A scanning tunnelling microscope reads a semiconductor's band gap as the distance between two current onsets, but the tip's field bends the bands and makes the gap look too wide. The data sheet comes from a semiclassical model of n-type material resembling GaAs (electron affinity $\chi=4.1$ eV, true gap $E_g=1.4$ eV), with a flat metal tip and no charge on the surface. A sharp tip would bend the bands less.

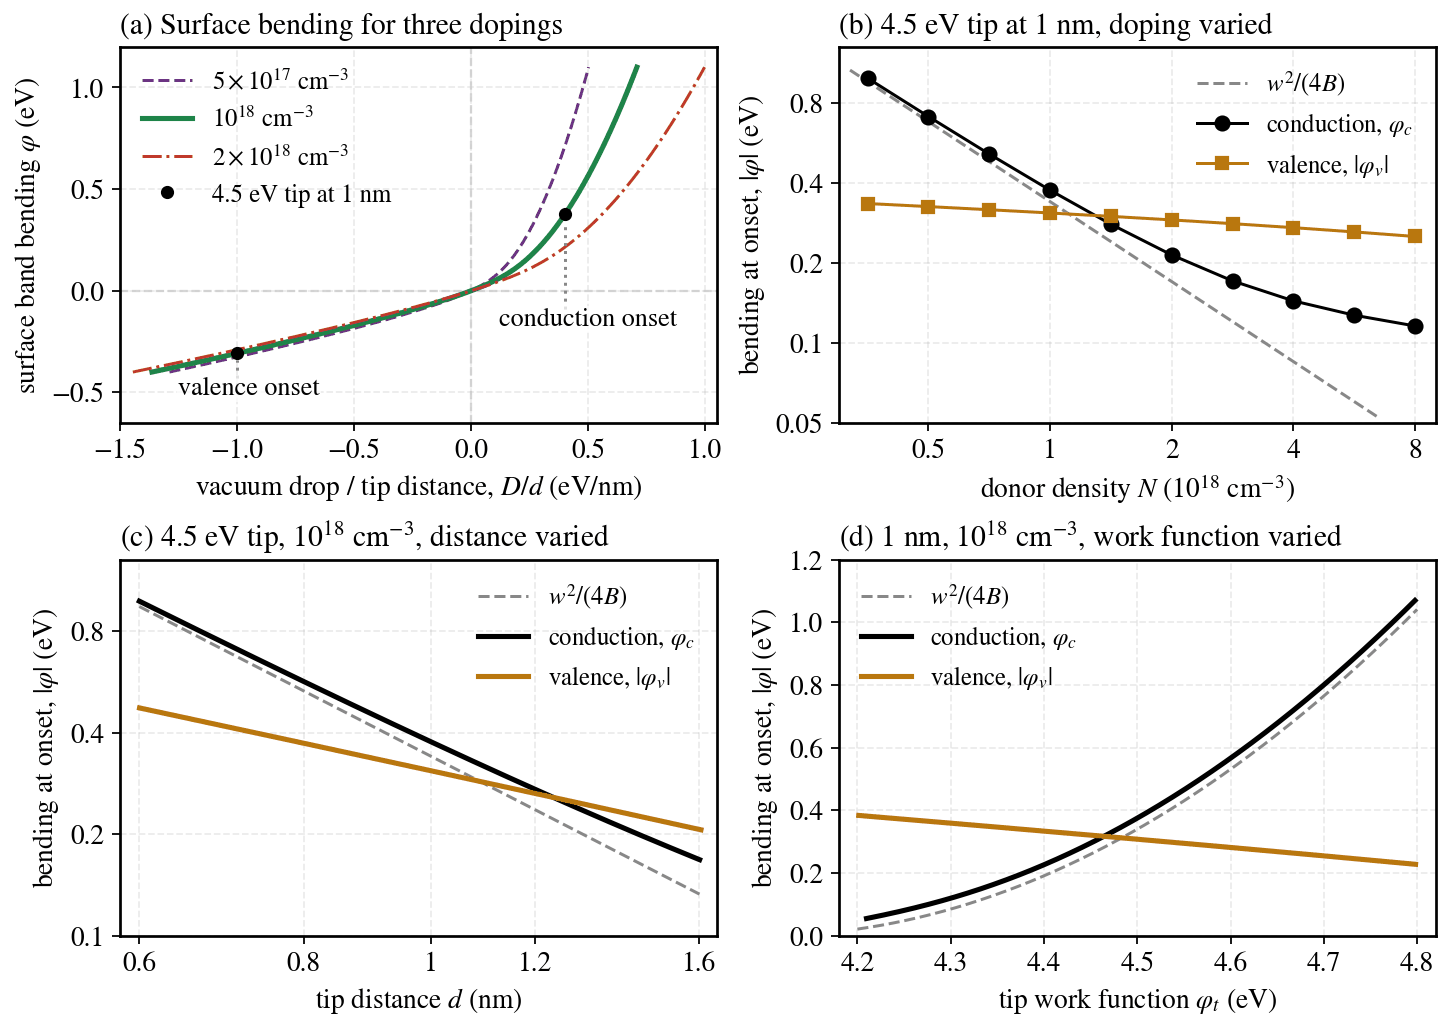

**Problem.** The sample has $10^{18}$ donors per cm³. The 4.5 eV tip at 1 nm is replaced by a 4.7 eV tip at 1.5 nm. What gap will be read?

**Law.** With no surface charge, the vacuum field $D/d$ fixes the field just inside the sample. At given doping, that fixes the bending $\varphi$. One curve in panel (a) therefore serves every tip and distance.

**Step 1: find the fields.** At the conduction onset, the tip's Fermi level meets the surface conduction edge, so the vacuum drop is $D_c=\varphi_t-\chi=0.6$ eV. The valence edge lies $E_g$ lower, so $D_v=0.6-1.4=-0.8$ eV. Dividing by 1.5 nm gives $+0.40$ and $-0.53$ eV/nm.

**Step 2: read the bendings.** The first field is that of the right-hand black dot, so the conduction bending is unchanged: take its height. For the second, move along the green curve to $-0.53$ eV/nm, where $\varphi\approx-0.18$ eV.

**Step 3: add.** The apparent gap is $E_g+\varphi_c-\varphi_v$. With the dot's height inserted, it comes to about 2.0 eV, against 2.1 eV for the old tip.

**The pattern.** The two onset points always lie $E_g/d$ apart on the horizontal axis. A new work function slides the pair along the curve at fixed spacing; only a new distance changes the spacing. Here the right-hand point stayed put and the left-hand one moved inward.

**Your turn.** Take the 4.5 eV tip at 0.8 nm above a sample with $2\times10^{18}$ donors per cm³. Which curve do you need, which two fields, and what gap will be read?

*Answer:* red; $+0.50$ and $-1.25$ eV/nm; about 2.1 eV.